\section*{Three-dimensional ADI with one implicit direction per stage: stability limit}

\subsection*{1. Premises and conventions}

Dopant concentration $u(x,y,z,t)$ obeys linear diffusion with a constant diffusivity $D>0$,
\begin{equation}
\frac{\partial u}{\partial t}=D\left(\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial y^2}+\frac{\partial^2u}{\partial z^2}\right),
\label{pde}
\end{equation}
in a cube of edge $Nh$, with zero flux through all six faces. Nodes are $(ih,jh,kh)$ with $0\le i,j,k\le N$ and $N\ge1$. Arithmetic is exact. The time step is $\Delta t$, and
\begin{equation}
r=\frac{D\,\Delta t}{h^2}.
\label{r}
\end{equation}
The second difference in $x$ is
\begin{equation}
(\delta_x^2u)_{i}=u_{i+1}-2u_i+u_{i-1},\qquad u_{-1}=u_1,\quad u_{N+1}=u_{N-1},
\label{delta}
\end{equation}
with $j,k$ held fixed. The mirror values impose zero flux. The operators $\delta_y^2$ and $\delta_z^2$ are defined likewise.

The norm is the weighted root mean square
\begin{equation}
\|u\|^2=\frac1{N^3}\sum_{i,j,k=0}^{N}w_iw_jw_k\,u_{ijk}^2,\qquad w_0=w_N=\tfrac12,\quad w_i=1\ \text{otherwise}.
\label{norm}
\end{equation}
A scheme is called stable if $\|u^n\|\le\|u^0\|$ for every initial state $u^0$ and every number $n$ of full steps.

\subsection*{2. The scheme}

The step is cut into three stages of length $\Delta t/3$. Each stage takes one direction implicitly and the other two explicitly:
\begin{equation}
\begin{aligned}
\left(1-\tfrac r3\delta_x^2\right)u^{n+1/3}&=\left[1+\tfrac r3(\delta_y^2+\delta_z^2)\right]u^{n},\\
\left(1-\tfrac r3\delta_y^2\right)u^{n+2/3}&=\left[1+\tfrac r3(\delta_x^2+\delta_z^2)\right]u^{n+1/3},\\
\left(1-\tfrac r3\delta_z^2\right)u^{n+1}&=\left[1+\tfrac r3(\delta_x^2+\delta_y^2)\right]u^{n+2/3}.
\end{aligned}
\label{adi}
\end{equation}
Each line requires tridiagonal solves along one family of grid lines.

\subsection*{3. Grid modes}

Take $v_i=\cos(i\theta)$ with $\theta=\pi\ell/N$, $\ell=0,1,\dots,N$. The addition theorem gives
\begin{equation}
\cos((i+1)\theta)-2\cos(i\theta)+\cos((i-1)\theta)=-4\sin^2(\theta/2)\,\cos(i\theta).
\label{eig}
\end{equation}
The mirror conditions hold: cosine is even, and $\cos((N+1)\theta)-\cos((N-1)\theta)=-2\sin(N\theta)\sin\theta=0$. So $v$ is an eigenvector of $\delta_x^2$ with eigenvalue $-4\sin^2(\theta/2)$.

These $N+1$ eigenvalues are distinct, because $\sin^2(\theta/2)$ increases on $[0,\pi]$. Hence the vectors form a basis of the $(N+1)$-dimensional space.

They are also orthogonal under the weights $w_i$. Let $L_{ii'}$ be the matrix of $\delta_x^2$. For neighbours, $w_iL_{ii'}=1$: an inner row has weight 1 and entry 1, an end row has weight $\tfrac12$ and entry 2. Thus $w_iL_{ii'}$ is symmetric, and eigenvectors with distinct eigenvalues are orthogonal.

In three dimensions the products
\begin{equation}
\cos(i\theta_x)\cos(j\theta_y)\cos(k\theta_z)
\label{mode}
\end{equation}
form an orthogonal basis and are common eigenvectors of all three difference operators. Every operator in \eqref{adi} therefore multiplies a mode by a number. The norm of one full step is the largest modulus of these multipliers, so stability means that no multiplier exceeds 1 in modulus.

\subsection*{4. Amplification factor}

Define
\begin{equation}
a=A\sin^2\frac{\theta_x}2,\quad b=A\sin^2\frac{\theta_y}2,\quad c=A\sin^2\frac{\theta_z}2,\qquad A=\frac{4r}3.
\label{abc}
\end{equation}
On a mode, $\tfrac r3\delta_x^2$ becomes $-a$, $\tfrac r3\delta_y^2$ becomes $-b$ and $\tfrac r3\delta_z^2$ becomes $-c$. The implicit factors $1+a$, $1+b$, $1+c$ are at least 1, so each stage has a unique solution. Multiplying the three stage factors gives
\begin{equation}
G=\frac{(1-b-c)(1-a-c)(1-a-b)}{(1+a)(1+b)(1+c)} .
\label{G}
\end{equation}

\subsection*{5. Necessary condition: the sawtooth}

For $\theta_x=\theta_y=\theta_z=\pi$ the mode is $(-1)^{i+j+k}$. It belongs to the grid for every $N\ge1$. Here $a=b=c=A$, and \eqref{G} becomes
\begin{equation}
G_\pi=\left(\frac{1-2A}{1+A}\right)^3=\left(\frac{1-8r/3}{1+4r/3}\right)^3 .
\label{saw}
\end{equation}
The stage factor can be written
\begin{equation}
\frac{1-2A}{1+A}=-2+\frac3{1+A}.
\label{mono}
\end{equation}
It falls monotonically from 1 at $A=0$ towards $-2$ as $A\to\infty$, and it equals $-1$ at $A=2$. Hence
\begin{equation}
|G_\pi|\le1\iff A\le2\iff r\le\frac32 .
\label{nec}
\end{equation}
For $r>3/2$ the sawtooth grows by the same factor $|G_\pi|>1$ in every step. For $r\to\infty$, $G_\pi\to-8$.

\subsection*{6. Sufficient condition: all modes}

The sawtooth alone does not prove stability below the limit. Let $r\le3/2$, so that $a,b,c\in[0,2]$. For any $p,q\in[0,2]$, expansion gives
\begin{equation}
(1+p)(1+q)-(1-p-q)^2
=p\left(3-p-\frac q2\right)+q\left(3-q-\frac p2\right).
\label{pair}
\end{equation}
Each bracket is at least $3-2-1=0$. Therefore
\begin{equation}
|1-p-q|\le\sqrt{(1+p)(1+q)} .
\label{pairbound}
\end{equation}
Apply \eqref{pairbound} to the pairs $(b,c)$, $(a,c)$, $(a,b)$ and multiply. Each of $1+a$, $1+b$, $1+c$ occurs twice under the root, so
\begin{equation}
|1-b-c|\,|1-a-c|\,|1-a-b|\le(1+a)(1+b)(1+c),
\label{suff}
\end{equation}
which is $|G|\le1$. Together with \eqref{nec}:
\begin{equation}
\boxed{\ \text{scheme \eqref{adi} is stable}\iff r\le\frac32\iff\Delta t\le\frac{3h^2}{2D}\ }
\label{result}
\end{equation}

\paragraph{Consequences.}
\begin{itemize}
\item Halving $h$ at fixed $D$ divides the largest stable step by 4.
\item Forward Euler has the factor $1-4r(\sin^2\frac{\theta_x}2+\sin^2\frac{\theta_y}2+\sin^2\frac{\theta_z}2)$, whose smallest value is $1-12r$. Its limit is $r\le1/6$. Scheme \eqref{adi} raises the limit ninefold but does not remove it.
\item The bound concerns full steps. At $r=3/2$ the mode $\theta_x=0$, $\theta_y=\theta_z=\pi$ has stage factors $-3$, $-\tfrac13$, $-\tfrac13$. The first intermediate level is amplified threefold although the full step damps the mode.
\item Data that vary along $x$ alone have $b=c=0$ and $G=(1-a)^2/(1+a)$. Since $(1-a)^2-(1+a)=a(a-3)$, such data can grow once $A>3$, that is, $r>9/4$.
\end{itemize}

\subsection*{7. Why two dimensions differ}

Peaceman--Rachford ADI uses two stages of length $\Delta t/2$:
\begin{equation}
\begin{aligned}
\left(1-\tfrac r2\delta_x^2\right)u^{n+1/2}&=\left(1+\tfrac r2\delta_y^2\right)u^n,\\
\left(1-\tfrac r2\delta_y^2\right)u^{n+1}&=\left(1+\tfrac r2\delta_x^2\right)u^{n+1/2}.
\end{aligned}
\label{pr}
\end{equation}
With $\alpha=2r\sin^2(\theta_x/2)$ and $\beta=2r\sin^2(\theta_y/2)$, the full-step factor is
\begin{equation}
G_{\mathrm{PR}}=\frac{1-\alpha}{1+\alpha}\;\frac{1-\beta}{1+\beta}.
\label{gpr}
\end{equation}
Each fraction has modulus at most 1 for every $\alpha,\beta\ge0$. The scheme is stable for every $r>0$.

The difference lies in the count of explicit turns. In \eqref{pr} each direction is explicit once and implicit once, so every numerator $1-\alpha$ has its own denominator $1+\alpha$. In \eqref{adi} each direction is explicit twice and implicit once. At large $r$ the sawtooth numerator of a stage is twice its denominator in modulus, which is the limit $-2$ in \eqref{mono}.

\subsection*{8. Order in time}

The naive extension also loses an order of accuracy. Under the space-discretised equation a mode is multiplied in one step by $e^{-3S}$, where $S=a+b+c$. For a fixed mode and small $\Delta t$, expand the logarithm of \eqref{G}. The linear terms are
\begin{equation}
-(b+c)-(a+c)-(a+b)-(a+b+c)=-3S .
\end{equation}
The quadratic terms are
\begin{equation}
-\frac12\left[(b+c)^2+(a+c)^2+(a+b)^2\right]+\frac12(a^2+b^2+c^2)=-\frac{S^2}2 .
\end{equation}
Hence
\begin{equation}
\ln G=-3S-\frac{S^2}2+O(S^3).
\label{order}
\end{equation}
Since $S\propto\Delta t$, the logarithmic error per step is of order $\Delta t^2$. Over a fixed time the number of steps is proportional to $1/\Delta t$, and the accumulated error is of order $\Delta t$.

For \eqref{gpr}, $\ln\frac{1-\alpha}{1+\alpha}=-2\alpha+O(\alpha^3)$. The quadratic term is absent, and the accumulated error is of order $\Delta t^2$.

\subsection*{9. A three-dimensional splitting without the limit}

Solve for the increment instead, in the Douglas form:
\begin{equation}
\left(1-\tfrac r2\delta_x^2\right)\left(1-\tfrac r2\delta_y^2\right)\left(1-\tfrac r2\delta_z^2\right)(u^{n+1}-u^n)
=r(\delta_x^2+\delta_y^2+\delta_z^2)u^n .
\label{douglas}
\end{equation}
The three factors are inverted one after another, again by tridiagonal solves. With $\gamma=2r\sin^2(\theta_z/2)$,
\begin{equation}
G_{\mathrm D}=1-\frac{2(\alpha+\beta+\gamma)}{(1+\alpha)(1+\beta)(1+\gamma)} .
\label{gd}
\end{equation}
The denominator is at least $1+\alpha+\beta+\gamma$, since all omitted products are non-negative. The fraction therefore lies in $[0,2)$, and
\begin{equation}
-1<G_{\mathrm D}\le1\qquad\text{for every }r>0 .
\end{equation}
For $\gamma=0$ the numerator over the common denominator is $1-\alpha-\beta+\alpha\beta=(1-\alpha)(1-\beta)$, so \eqref{gd} reduces to \eqref{gpr}. Form \eqref{douglas} thus extends the two-dimensional amplification factor to three dimensions and keeps stability for every step size.

How does the sawtooth respond to a longer time step in the two three-dimensional schemes? The plot shows its full-step factors, $G_\pi$ from \eqref{saw} and $G_{\mathrm D}$ from \eqref{gd}, against $r$ with $\theta_x=\theta_y=\theta_z=\pi$ held fixed. The factor of scheme \eqref{adi} falls through $-1$ at $r=3/2$ and keeps falling, whereas that of the Douglas form stays between 0 and 1.

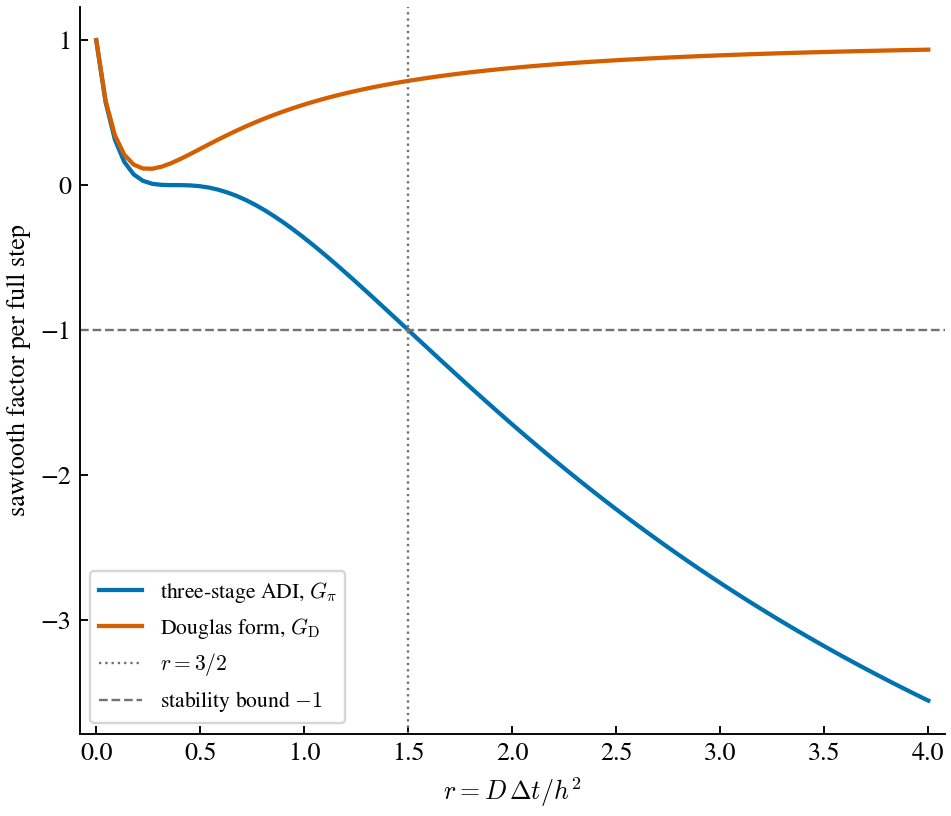

\subsection*{10. Illustration: corner of an antimony buried layer}

\paragraph{Model.} The anneal is at 1150\,$^\circ$C on a cubic grid with $h=$ 20\,nm. The antimony diffusivity is an assumed constant, $D=$ 2\,nm$^2$/s; the times below are results of this model. The grid has $N=$ 50 intervals per edge, an edge of 1.0\,$\mu$m. Initially $u=C_0$ at the nodes $0\le i,j,k\le m$ with $m=$ 25, and $u=0$ elsewhere. The faces $i=0$, $j=0$, $k=0$ are symmetry planes, and the doped block has one free corner inside the cube.

\paragraph{Step limit.} Equation \eqref{result} gives
\begin{equation}
\Delta t_{\max}=\frac{3h^2}{2D},
\end{equation}
which is 300\,s. Choose $\Delta t=$ 600\,s. Then $r=$ 3, above $3/2$, and \eqref{saw} gives $|G_\pi|=$ 2.74.

\paragraph{Sawtooth content of the corner.} No rounding error is needed to start the growth. In one dimension, the projection of the block on $(-1)^i$ is
\begin{equation}
\frac1N\left[\frac12+\sum_{i=1}^m(-1)^i\right]=\frac{(-1)^m}{2N},
\end{equation}
because $\sum_iw_i=N$. The three-dimensional block is a product, so its sawtooth coefficient has modulus
\begin{equation}
|q_0|=\frac{C_0}{(2N)^3},
\end{equation}
which is 1 parts per million of $C_0$.

\paragraph{Growth.} After $n$ steps,
\begin{equation}
|q_n|=|G_\pi|^n\,\frac{C_0}{(2N)^3}.
\end{equation}
It exceeds $C_0$ once $n>3\ln(2N)/\ln|G_\pi|$, that is, from step 14 on. After 18 steps, or 10800\,s of anneal, $|q_n|=$ 77.8\,$C_0$.

The sawtooth has norm 1 and is orthogonal to all other modes, so $\|u^n\|\ge|q_n|$. The space-discretised diffusion equation damps or preserves every mode. Its solution therefore keeps a norm no larger than the initial one,
\begin{equation}
\|u^0\|=C_0\left(\frac{m+1/2}{N}\right)^{3/2},
\end{equation}
which is 0.364\,$C_0$. The computed profile has a norm of at least 77.8\,$C_0$ and is destroyed by the instability.

With the same $\Delta t$, scheme \eqref{douglas} multiplies the sawtooth by 0.895 per step. After 18 steps its coefficient has shrunk to 0.136 of the initial value.